\section*{The stiff bit line behind the write level}

A six-transistor memory cell stores a one on node Q. To write a zero, the word line is raised to $V_{DD}$ and the bit line on Q's side is driven to $-V_n$. The access transistor pulls Q down while the cell's pull-up transistor still holds it up. Before the cell regenerates, Q settles at
\begin{equation}
V = U-\sqrt{(U+V_n)^2-p\,U^2}, \qquad U=V_{DD}-V_T .
\label{eq:ideal}
\end{equation}
This guide examines one assumption in that formula: the bit line stays at $-V_n$ while it carries the cell's current. Cover the text below each \textbf{Predict} line until you have an answer.

\subsection*{Conventions and premises}

Voltages are measured from ground. Both transistor types have the threshold magnitude $V_T>0$, independent of body bias. A saturated device carries $\tfrac12 k\,(\text{overdrive})^2$, with no dependence on drain voltage, and a device whose overdrive is negative carries nothing. The strengths are $k_a$ for the access device and $k_p$ for the pull-up, with $p=k_p/k_a$.

``Before regeneration'' means that the opposite storage node is held at ground. It drives the gate of the pull-up, so the pull-up has overdrive $U$. The assist obeys $0\le V_n<V_T$, which keeps the pull-down transistor at Q off even if Q goes below ground. ``Settled'' means that no capacitance is charging.

\subsection*{Step 1: Find where the bit-line voltage enters}

The source of the pull-up is at $V_{DD}$, and its source-drain voltage is $V_{DD}-V$. It is saturated when this is at least $U$, which means $V\le V_T$. Its current is then
\begin{equation}
I=\tfrac12\,p\,k_a U^2 .
\label{eq:pullup}
\end{equation}

Let $V_B$ be the voltage of the bit line at the cell. The access transistor has its gate at $V_{DD}$, its source at $V_B$ and its drain at $V$. At a point of the channel with potential $y$, the local overdrive is $U-y$. For $V\le U$ the square-law current is the integral of this overdrive along the channel potential:
\begin{equation}
I=k_a\int_{V_B}^{V}(U-y)\,dy
=\tfrac12 k_a\left[(U-V_B)^2-(U-V)^2\right].
\label{eq:access}
\end{equation}

\textbf{Predict:} which symbol in this expression carries the assumption of a stiff bit line?

It is the lower limit, $V_B$. Equating the two currents gives
\begin{equation}
(U-V)^2=(U-V_B)^2-p\,U^2 ,
\label{eq:balance}
\end{equation}
and the condition $V\le U$ selects the root
\begin{equation}
V=U-\sqrt{(U-V_B)^2-p\,U^2}.
\label{eq:general}
\end{equation}
Up to this point $V_B$ is free. Setting $V_B=-V_n$ turns equation~\eqref{eq:general} into equation~\eqref{eq:ideal}. That substitution is the assumption: it gives the wire and its driver zero resistance.

\subsection*{Step 2: Let the bit line have resistance}

Put a linear resistance $R$ between the cell's bit-line contact and an ideal source at $-V_n$. It stands for the metal line and the write driver together. The unselected cells on the same bit line have their word lines at ground. Their access transistors stay off because $V_n<V_T$, so $R$ carries the current of the selected cell and no other.

That current flows from the supply through the pull-up, Q, the access transistor and $R$ into the source at $-V_n$. The contact therefore sits above the source:
\begin{equation}
V_B=-V_n+IR .
\label{eq:drop}
\end{equation}

\textbf{Predict:} a larger $R$ raises $V_B$ and weakens the access transistor. Does the settled current fall, so that $I$ and $V_B$ have to be solved together?

It does not fall. While $V\le V_T$, the saturated pull-up fixes $I$ by equation~\eqref{eq:pullup}, whatever the access transistor does. Node Q moves until the access transistor accepts that current. The drop is therefore known at once:
\begin{equation}
\delta\equiv IR=\tfrac12\,p\,k_aU^2R .
\label{eq:delta}
\end{equation}
Inserting it gives the write level with bit-line resistance,
\begin{equation}
V=U-\sqrt{(U+V_n-\delta)^2-p\,U^2}.
\label{eq:full}
\end{equation}
The resistance acts as a loss of assist: $V_n$ is replaced by $V_n-\delta$.

\subsection*{Step 3: Extract the first correction}

\textbf{Predict:} if the bit line rises by a small $\delta$, does Q rise by less than $\delta$, by exactly $\delta$, or by more?

It is tempting to say ``exactly $\delta$'', as if the access transistor were a fixed voltage drop. The integral in equation~\eqref{eq:access} shows otherwise. Raising the lower limit by $dV_B$ removes an area $(U-V_B)\,dV_B$. Raising the upper limit by $dV$ adds an area $(U-V)\,dV$. The current is fixed, so the two areas match:
\begin{equation}
\frac{dV}{dV_B}=\frac{U-V_B}{U-V}.
\label{eq:slope}
\end{equation}
Current flows from Q to the bit line, so $V>V_B$ and the ratio exceeds 1. The channel has less overdrive at the drain end than at the source end, and Q has to rise further to restore the lost area.

Evaluate the slope at the stiff-line point, where $V_B=-V_n$ and $U-V$ is the square root in equation~\eqref{eq:ideal}. The first correction is
\begin{equation}
\Delta V_1=\frac{U+V_n}{\sqrt{(U+V_n)^2-p\,U^2}}\;\delta .
\label{eq:first}
\end{equation}
Expanding equation~\eqref{eq:full} one order further gives the next term,
\begin{equation}
\Delta V_2=\frac{p\,U^2}{2\left[(U+V_n)^2-p\,U^2\right]^{3/2}}\;\delta^2 .
\label{eq:second}
\end{equation}
Both terms are positive, so each raises Q.

\subsection*{Step 4: Remove the assist}

Set $V_n=0$ and write $s=\sqrt{1-p}$. The stiff-line level becomes $V_0=U(1-s)$, and the first correction becomes $\Delta V_1=\delta/s$.

To compare the two, define the dimensionless resistance
\begin{equation}
r=k_aUR .
\end{equation}
Equation~\eqref{eq:access} with $V_B=0$ gives the access transistor a small-signal conductance $k_aU$ at $V=0$. Thus $r$ is the bit-line resistance divided by the access resistance at that point. In these terms $\delta=\tfrac12 p\,r\,U$, and
\begin{equation}
\frac{\Delta V_1}{V_0}=\frac{p\,r}{2s(1-s)}=\frac{1+s}{2s}\,r ,
\label{eq:relative}
\end{equation}
where the last step uses $p=(1-s)(1+s)$.

\textbf{Predict:} as the access transistor is made very wide compared with the pull-up, so that $p\to0$ at fixed $r$, does the relative correction vanish?

It tends to $r$. The drop $\delta$ shrinks in proportion to $p$, but so does the level $V_0$ it is compared with. A small strength ratio does not by itself make the bit line stiff. That requires a small $r$.

\subsection*{Step 5: Put in the wide-access cell}

Take $p=0.2$ and no assist, with a supply of 0.8 V. The remaining parameters are assumed for a model cell: a threshold magnitude of 0.3 V, an access strength $k_a$ of 0.4 mA/V$^2$ and a bit-line resistance $R$ of 500 $\Omega$. They give $U=0.500$ V and $r=0.100$.

\textbf{Predict:} use equation~\eqref{eq:relative} to estimate the percentage by which the write level rises.

The factor $(1+s)/(2s)$ is 1.06, so the first correction is 10.6 percent of the stiff-line level. In volts, the steps are:
\begin{itemize}
\item The pull-up delivers 10 $\mu$A, which raises the bit line at the cell by $\delta=5$ mV.
\item With a stiff bit line, Q settles at $V_0=52.8$ mV.
\item The slope $1/s$ is 1.12, so the first correction is $\Delta V_1=5.59$ mV.
\item Equation~\eqref{eq:full} puts Q at 58.38 mV, a total rise of 5.597 mV.
\item The second-order term, from equation~\eqref{eq:second}, is 6.99 $\mu$V.
\end{itemize}
The level stays below $V_T$, so the pull-up is saturated, as the calculation required. These voltages belong to the model cell. The factor multiplying $r$ depends on $p$ alone.

\subsection*{Step 6: Test your understanding with assist}

\textbf{Predict:} how much negative bit-line assist returns Q to $V_0$: the node's rise $\Delta V_1$, or the smaller line drop $\delta$?

The answer is $\delta$. Equation~\eqref{eq:full} contains the assist and the drop in the combination $V_n-\delta$, so $V_n=\delta$ restores the original level. Here that is 5 mV at the source. The slope that magnified the disturbance also magnifies the remedy.

\textbf{Predict:} if the assist is raised to 0.1 V, does the same resistance shift Q by more or by less?

The current in equation~\eqref{eq:pullup} does not contain $V_n$, so $\delta$ is unchanged. The slope in equation~\eqref{eq:first} can be written as
\begin{equation}
\left[1-\frac{p\,U^2}{(U+V_n)^2}\right]^{-1/2},
\end{equation}
which falls toward 1 as $V_n$ grows. It is now 1.08, and the first correction is 5.39 mV. The shift is smaller than without assist, but it still exceeds the line drop.

\subsection*{Step 7: Locate the end of the calculation}

\textbf{Predict:} as $R$ grows with no assist, which premise gives way first in this cell: $V\le U$ or $V\le V_T$?

In this cell $V_T<U$, so the rising node reaches $V_T$ first, and there the pull-up leaves saturation. Setting $V=V_T$ and $V_B=\delta$ in equation~\eqref{eq:balance} gives the largest drop that the derivation allows:
\begin{equation}
\delta_{\max}=U-\sqrt{p\,U^2+(U-V_T)^2}.
\end{equation}
For the model cell this is 0.200 V, reached at $R=20$ k$\Omega$. Up to that resistance equation~\eqref{eq:full} holds under the stated premises. Beyond it the pull-up current depends on $V$, and the current and the bit-line drop have to be solved together.

Step 7 is illustrated by plotting the level of Q from equation~\eqref{eq:full}, its first-order estimate $V_0+\Delta V_1$ and the bit-line voltage $\delta$ against $R$, without assist and with $p=0.2$, $V_{DD}=0.8$ V, $V_T=0.3$ V and $k_a=0.4$ mA/V$^2$ held fixed. Q rises faster than the bit line, and the full curve bends upward away from the straight estimate. At 20 k$\Omega$ the full result reaches $V_T$, while the estimate gives only 276 mV.

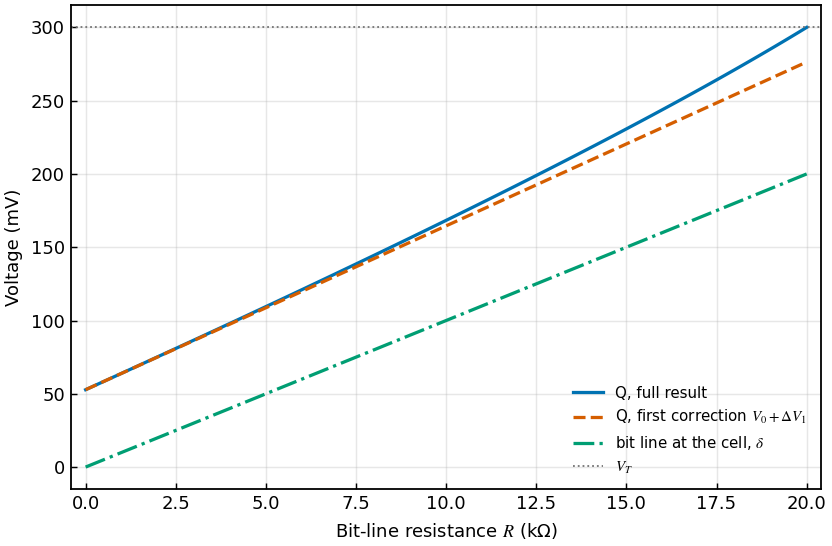

